**Finite surface exchange in the filling of a nanowire and a fin**

**Statement.** A wire of radius a and a fin of width w = 2a, doped from both sides, start undoped. The diffusivity D is constant, and ends and edges are ignored. The filling time τ is the time constant of the slowest mode of the concentration deficit. With the surface held at the source value Cs,

τ_wire = a²/(j²D), τ_fin = w²/(π²D), τ_fin/τ_wire = 4j²/π² = 2.344,

where j is the first zero of the Bessel function J₀ and j² = 5.783.

The assumption examined is the fixed surface concentration. Let dopant instead enter at the finite rate k(Cs − C) per unit area, with the same k for both shapes, and let ε = D/(ka). Then, for small ε,

τ_wire = [a²/(j²D)] (1 + 2ε + 2ε² + …)
τ_fin = [w²/(π²D)] (1 + 2ε + ε² + …)
τ_fin/τ_wire = (4j²/π²) (1 − ε² + …).

Both times grow by the same fraction 2ε in first order, so their ratio changes first in second order.

**Where the assumption enters.** The deficit u = Cs − C obeys ∂u/∂t = D∇²u. Its modes, with r the distance from the wire axis and z the distance from the fin's midplane, are

wire: u = J₀(xr/a) exp(−x²Dt/a²)
fin: u = cos(yz/a) exp(−y²Dt/a²).

Hence τ_wire = a²/(x²D) and τ_fin = a²/(y²D). The surface condition fixes x and y. A fixed surface concentration means u = 0 there, so J₀(x) = 0 and cos y = 0, with smallest roots x = j and y = π/2. These give the uncorrected times.

**Proof of the correction.** At finite k, the diffusive flux into the solid equals the supply: −D ∂u/∂n = ku, with n the outward normal. Since J₀′ = −J₁, this becomes

wire: J₀(x)/J₁(x) = εx
fin: cot y = εy.

On 0 < x < j, xJ₁ rises because (xJ₁)′ = xJ₀ > 0, while J₀ falls. Thus xJ₁/J₀ rises from 0 to infinity and equals 1/ε once. The same holds for y tan y on 0 < y < π/2. The smallest roots therefore tend to j and π/2 as ε → 0.

*Wire.* Put x = j − δ. With J₁′ = J₀ − J₁/x, expansion about j gives

δ − δ²/(2j) + O(δ³) = ε(j − δ).

Solving by powers of ε gives δ = j(ε − ε²/2) + O(ε³), so

x = j(1 − ε + ε²/2) + O(ε³).

*Fin.* Put y = π/2 − δ. Then cot y = tan δ = δ + O(δ³), so δ = ε(π/2 − δ) + O(ε³) and

y = (π/2)/(1 + ε) + O(ε³).

Inserting x and y into the two times gives the stated series; their quotient gives the factor 1 − ε².

**Size for zinc in a gallium arsenide nanowire.** The model wire has radius 50 nm, an assumed D = 10⁻¹³ cm²/s and an assumed k = 4 × 10⁻⁷ cm/s. These give ε = 0.0500.

| Quantity | Fixed surface | Finite k, roots solved numerically |
|---|---|---|
| τ_wire (s) | 43.23 | 47.75 |
| τ_fin (s) | 101.3 | 111.7 |
| τ_fin/τ_wire | 2.344 | 2.339 |

The first correction lengthens each time by 2ε = 10.0 %, which is 4.32 s for the wire. The ratio falls by 0.22 % according to the numerical roots; the leading term ε² gives 0.25 %. In this model, finite surface exchange thus alters the filling times more than the wire's advantage over the fin.

How do the filling times and their ratio change as surface exchange becomes slower? The plot shows τ_wire, τ_fin and τ_fin/τ_wire from the numerical roots against ε, each divided by its value for a fixed surface concentration, with the model wire marked at ε = 0.0500. Both times first rise together along 1 + 2ε and then separate slightly, the wire's above the fin's, while their ratio falls only slowly below 1.

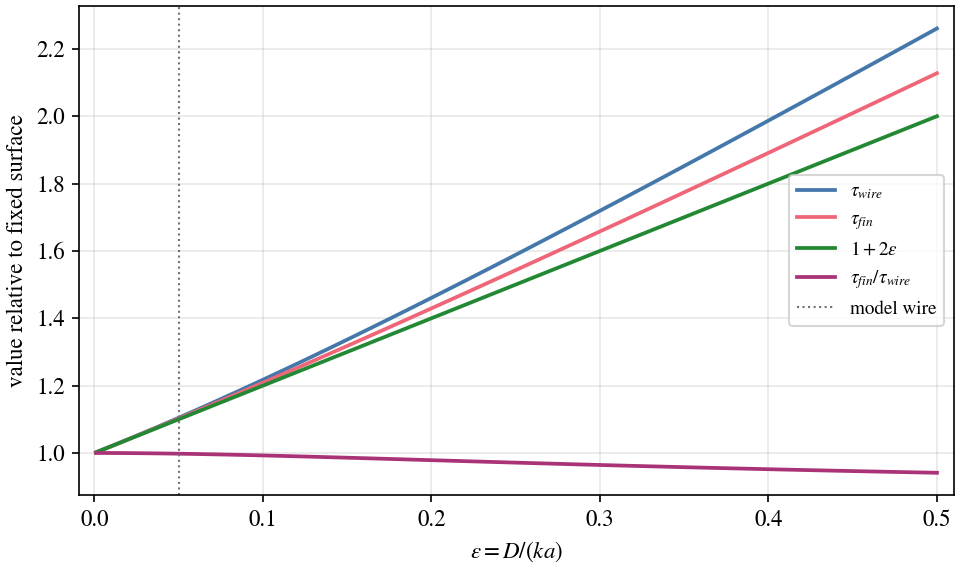

